\section*{Excess heat capacity of an equilibrium over a frozen spin mixture}

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[(P1)] $N$ molecules of equal mass $M$ form an ideal gas in a volume $V$ at temperature $T>0$. The gas is dilute, $(N/V)\lambda^3\ll1$ with $\lambda=h/\sqrt{2\pi MkT}$, and Boltzmann counting is used. Here $k$ is Boltzmann's constant.
\item[(P2)] The energy of a molecule is a translational plus an internal part. The internal states divide into nuclear-spin species $i=1,\dots,s$. Species $i$ has levels $\varepsilon_{ia}$ with degeneracies $g_{ia}$, nuclear spin included. The levels do not depend on $T$ or $V$, and their Boltzmann sums converge for $T>0$.
\item[(P3)] The levels of all species are measured from one common zero of energy.
\item[(P4)] Translation, and the levels within each species, are in thermal equilibrium at $T$.
\item[(P5)] In a \emph{frozen} mixture each number $N_i$ stays fixed when $T$ changes. In an \emph{equilibrium} mixture the species interconvert, subject to $\sum_i N_i=N$.
\end{enumerate}

The symbols $U$ and $C$ denote internal energies and heat capacities per molecule, without translation. The translational partition function is $q_t=V/\lambda^3\propto T^{3/2}$. A canonical partition function $Z$ gives the mean energy $E=kT^2(\partial\ln Z/\partial T)_V$.

\subsection*{2. One species}

The internal partition function of species $i$, and the probability of level $a$ within that species, are
\begin{equation}
q_i=\sum_a g_{ia}e^{-\varepsilon_{ia}/kT},\qquad
w_{ia}=\frac{g_{ia}e^{-\varepsilon_{ia}/kT}}{q_i}.
\label{eq:qi}
\end{equation}
Differentiation with respect to $T$ multiplies each Boltzmann factor by $\varepsilon_{ia}/kT^2$. Hence
\begin{equation}
\frac{d\ln q_i}{dT}=\frac{U_i}{kT^2},\qquad
U_i=\sum_a w_{ia}\varepsilon_{ia}.
\label{eq:Ui}
\end{equation}
From \eqref{eq:qi} and \eqref{eq:Ui}, $dw_{ia}/dT=w_{ia}(\varepsilon_{ia}-U_i)/kT^2$. Multiply by $\varepsilon_{ia}$ and sum over $a$:
\begin{equation}
C_i\equiv\frac{dU_i}{dT}=\frac{\sigma_i^2}{kT^2},\qquad
\sigma_i^2=\sum_a w_{ia}(\varepsilon_{ia}-U_i)^2 .
\label{eq:Ci}
\end{equation}

\subsection*{3. Frozen mixture}

Molecules of one species are indistinguishable, and by (P1) they do not interact. At fixed numbers,
\begin{equation}
Z(N_1,\dots,N_s)=\prod_i\frac{(q_tq_i)^{N_i}}{N_i!}.
\label{eq:Zfr}
\end{equation}
With fractions $y_i=N_i/N$, equation \eqref{eq:Ui} gives $E/N=\tfrac32kT+\sum_i y_iU_i$. The $y_i$ are constants by (P5), so the internal heat capacity is
\begin{equation}
C_{\mathrm{fr}}(T;y)=\sum_i y_iC_i(T).
\label{eq:Cfr}
\end{equation}

\subsection*{4. Equilibrium composition}

With conversion allowed, every composition with $\sum_iN_i=N$ is accessible. Sum \eqref{eq:Zfr} over these compositions by the multinomial theorem:
\begin{equation}
Z_{\mathrm{eq}}=\frac{(q_tq)^N}{N!},\qquad q=\sum_i q_i .
\label{eq:Zeq}
\end{equation}
Adding the $q_i$ uses (P3): a shift of the zero of one species alone would rescale its $q_i$ relative to the others.

A given composition has probability
\begin{equation}
\frac{Z(N_1,\dots,N_s)}{Z_{\mathrm{eq}}}
=N!\prod_i\frac{(q_i/q)^{N_i}}{N_i!}.
\end{equation}
This is a multinomial distribution, with mean fractions
\begin{equation}
x_i\equiv\frac{\langle N_i\rangle}{N}=\frac{q_i}{q}.
\label{eq:xi}
\end{equation}
The factor $q_t$ has cancelled because the masses are equal. The $x_i$ are therefore functions of $T$ alone, and each is positive.

By \eqref{eq:Ui}, $dq_i/dT=q_iU_i/kT^2$. Sum over $i$ and divide by $q$:
\begin{equation}
\frac{d\ln q}{dT}=\frac{\bar U}{kT^2},\qquad
\bar U=\sum_i x_iU_i .
\label{eq:Ubar}
\end{equation}
Thus \eqref{eq:Zeq} gives $E/N=\tfrac32kT+\bar U$. An equilibrium mixture and a mixture frozen at $y_i=x_i(T)$ have the same energy at that temperature.

Now $\ln x_i=\ln q_i-\ln q$. Subtracting \eqref{eq:Ubar} from \eqref{eq:Ui},
\begin{equation}
\frac{dx_i}{dT}=x_i\,\frac{U_i-\bar U}{kT^2}.
\label{eq:dx}
\end{equation}
Heating enriches the species whose mean energy lies above $\bar U$. The right-hand sides sum to zero, in agreement with $\sum_ix_i=1$.

\subsection*{5. Equilibrium heat capacity}

Differentiate $\bar U$ by the product rule:
\begin{equation}
C_{\mathrm{eq}}\equiv\frac{d\bar U}{dT}
=\sum_i x_iC_i+\sum_i U_i\frac{dx_i}{dT}.
\label{eq:prod}
\end{equation}
The first sum is \eqref{eq:Cfr} at $y=x(T)$. The second is the energy taken up by conversion per unit rise of temperature. Since $\sum_i dx_i/dT=0$, the factor $U_i$ in it may be replaced by $U_i-\bar U$. Insert \eqref{eq:dx}:
\begin{equation}
\boxed{\;C_{\mathrm{eq}}=\sum_i x_iC_i+k\,\frac{\operatorname{Var}(U)}{(kT)^2}\;}
\label{eq:main}
\end{equation}
where the variance is taken over species at their equilibrium fractions,
\begin{equation}
\operatorname{Var}(U)=\sum_i x_i(U_i-\bar U)^2
=\sum_i x_iU_i^2-\bar U^2 .
\label{eq:var}
\end{equation}
Equation \eqref{eq:main} holds for any level scheme that satisfies (P1)--(P5).

Define the excess $\Delta C=C_{\mathrm{eq}}-C_{\mathrm{fr}}(T;x)$. Expanding the square and using $\sum_ix_i=1$ gives
\begin{equation}
\sum_{i,j}x_ix_j(U_i-U_j)^2=2\sum_ix_iU_i^2-2\bar U^2=2\operatorname{Var}(U).
\end{equation}
Each pair occurs twice on the left, so
\begin{equation}
\Delta C=k\sum_{i<j}x_ix_j\left(\frac{U_i-U_j}{kT}\right)^2\ge0 .
\label{eq:pairs}
\end{equation}

Consequences:
\begin{itemize}
\item Every term is non-negative and every $x_i$ is positive. The excess vanishes if all $U_i$ are equal and is positive otherwise.
\item A common shift of all levels changes neither the $x_i$ nor the differences $U_i-U_j$, and leaves $\Delta C$ unchanged.
\item The full heat capacity per molecule at constant volume is $\tfrac32k+C$. The enthalpy is $E+NkT$ and the $x_i$ do not depend on pressure, so at constant pressure it is $\tfrac52k+C$. The excess is the same in both cases.
\item The inequality compares mixtures of the same composition. For a sample frozen at another composition $y$, equations \eqref{eq:Cfr} and \eqref{eq:main} give
\begin{equation}
C_{\mathrm{eq}}-C_{\mathrm{fr}}(T;y)=\Delta C+\sum_i(x_i-y_i)C_i ,
\end{equation}
and the last sum changes sign when $y-x$ is reversed.
\end{itemize}

\subsection*{6. The excess as a fluctuation}

In equilibrium a molecule occupies level $a$ of species $i$ with probability $x_iw_{ia}$. The steps leading to \eqref{eq:Ci}, applied to the whole spectrum, give
\begin{equation}
kT^2C_{\mathrm{eq}}=\sum_{i,a}x_iw_{ia}(\varepsilon_{ia}-\bar U)^2 .
\end{equation}
Write $\varepsilon_{ia}-\bar U=(\varepsilon_{ia}-U_i)+(U_i-\bar U)$ and square. The cross term drops out because $\sum_aw_{ia}(\varepsilon_{ia}-U_i)=0$ for each $i$. There remains
\begin{equation}
kT^2C_{\mathrm{eq}}=\sum_ix_i\sigma_i^2+\operatorname{Var}(U),
\end{equation}
which is \eqref{eq:main} again. The energy variance within species gives the frozen heat capacity; the variance between species gives the excess.

\subsection*{7. Two species}

Label the species $o$ (ortho) and $p$ (para). By \eqref{eq:xi}, $x_o/x_p=q_o/q_p$, and \eqref{eq:Ui} yields the van 't Hoff law
\begin{equation}
\frac{d\ln(x_o/x_p)}{dT}=\frac{U_o-U_p}{kT^2}.
\label{eq:vH}
\end{equation}
With $x_o+x_p=1$ one has $U_p-\bar U=x_o(U_p-U_o)$, so \eqref{eq:dx} becomes
\begin{equation}
\frac{dx_p}{dT}=x_ox_p\,\frac{U_p-U_o}{kT^2}.
\label{eq:dxp}
\end{equation}
The conversion term of \eqref{eq:prod} is $(U_p-U_o)\,dx_p/dT$. Therefore
\begin{equation}
\boxed{\;\Delta C=k\,x_ox_p\left(\frac{U_o-U_p}{kT}\right)^2\ge0\;}
\label{eq:two}
\end{equation}
The energy difference enters twice: it drives the change of composition, and it is the energy absorbed per converted molecule. The sign of $\Delta C$ is thus independent of which species lies lower.

\subsection*{8. Rigid-rotor model of D$_2$}

Model premises: two identical bosonic nuclei of spin 1, each atom of mass $m$, at a fixed distance $r$. The electronic and vibrational state is unexcited and symmetric under exchange of the nuclei. The energy does not depend on nuclear spin. The moment of inertia is $mr^2/2$, so the levels, measured from $J=0$ for both species, are
\begin{equation}
\varepsilon_J=k\theta\,J(J+1),\qquad \theta=\frac{\hbar^2}{mr^2k},
\label{eq:theta}
\end{equation}
each with rotational degeneracy $2J+1$.

There are nine nuclear-spin product states. The three with equal projections are symmetric under exchange. Each of the three pairs of unequal projections gives one symmetric and one antisymmetric combination. In all, six states are symmetric (ortho) and three antisymmetric (para).

Exchange multiplies the rotational function by $(-1)^J$, and the total state of two bosons must be symmetric. Ortho states therefore have even $J$ and para states odd $J$:
\begin{equation}
q_o=6\sum_{J\ \mathrm{even}}(2J+1)e^{-J(J+1)\theta/T},\qquad
q_p=3\sum_{J\ \mathrm{odd}}(2J+1)e^{-J(J+1)\theta/T}.
\label{eq:qop}
\end{equation}

\emph{Two-level form.} Truncate each sum after its first term and put $u=2\theta/T$. Then $q_o=6$, $q_p=9e^{-u}$, $U_o=0$ and $U_p=2k\theta$. Both $C_o$ and $C_p$ vanish, so the whole internal heat capacity is the excess \eqref{eq:two}:
\begin{equation}
\frac{\Delta C_{\text{two-level}}}{k}
=\frac{\tfrac32u^2e^{-u}}{\left(1+\tfrac32e^{-u}\right)^2}.
\label{eq:schottky}
\end{equation}

\subsection*{9. Numerical illustration: equilibrium D$_2$ at 25 K}

Take $m=2.014$ amu, $M=2m$, a pressure of 1000 Pa and an assumed bond length $r=0.075$ nm. The results are those of the model with this length. Equation \eqref{eq:theta} gives $\theta=42.8$ K. The degeneracy parameter is $(N/V)\lambda^3=0.000015$, as (P1) requires.

Evaluate \eqref{eq:qop}, \eqref{eq:xi}, \eqref{eq:Ui} and \eqref{eq:Ci} with levels up to $J=9$:
\begin{center}
\begin{tabular}{lcc}
\hline
 & ortho (even $J$) & para (odd $J$)\\
\hline
$q_i$ & $6.0010$ & $0.2928$\\
$x_i$ & $0.9535$ & $0.0465$\\
$U_i/k$ (K) & $0.044$ & $85.638$\\
$C_i/k$ & $0.018174$ & $0.000025$\\
\hline
\end{tabular}
\end{center}

Here $U_o<U_p$. The van 't Hoff slope \eqref{eq:vH} is $-0.137$ K$^{-1}$, and by \eqref{eq:dxp} the para fraction grows at the rate $dx_p/dT=0.00607$ K$^{-1}$. Equations \eqref{eq:Cfr}, \eqref{eq:two} and \eqref{eq:main} give
\begin{equation}
\frac{C_{\mathrm{fr}}}{k}=0.0173,\qquad
\frac{\Delta C}{k}=0.5199,\qquad
\frac{C_{\mathrm{eq}}}{k}=0.5373.
\end{equation}
Direct differentiation of $\bar U=kT^2\,d\ln q/dT$, with no division into species, gives the same value, $C_{\mathrm{eq}}/k=0.5373$. The two-level form \eqref{eq:schottky}, at $u=3.43$, gives $0.5206$ for $\Delta C/k$, within one percent of the full excess.

The excess is 30.0 times the frozen internal heat capacity. The lowest excitations of the frozen gas are $J=0\to2$ and $J=1\to3$, which cost $6k\theta=10.3\,kT$ and $10k\theta=17.1\,kT$; conversion opens the step $J=0\to1$, which costs $2k\theta=3.43\,kT$.

Equation \eqref{eq:main} splits $C_{\mathrm{eq}}$ into a frozen part and the excess, and the figure follows all three with temperature at fixed $\theta=42.8$ K, with $C_{\mathrm{fr}}$ taken at the equilibrium composition of each temperature. Up to the 25 K of the example, the excess makes up nearly all of $C_{\mathrm{eq}}$ and follows the two-level form \eqref{eq:schottky}. On further heating the levels $J\ge2$ become populated: the excess passes through a maximum and falls well below the two-level form, and $C_{\mathrm{eq}}$ approaches $C_{\mathrm{fr}}$ from above.

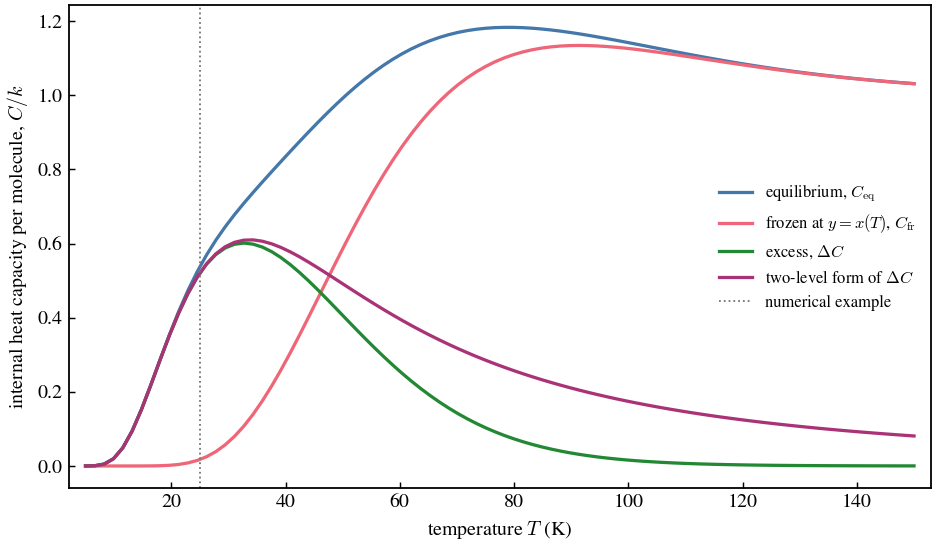

With translation included, the molar heat capacity at constant volume is 12.62 J\,mol$^{-1}$\,K$^{-1}$ for the frozen mixture and 16.94 J\,mol$^{-1}$\,K$^{-1}$ for the equilibrium mixture. The molar excess is $N_A\Delta C=4.32$ J\,mol$^{-1}$\,K$^{-1}$.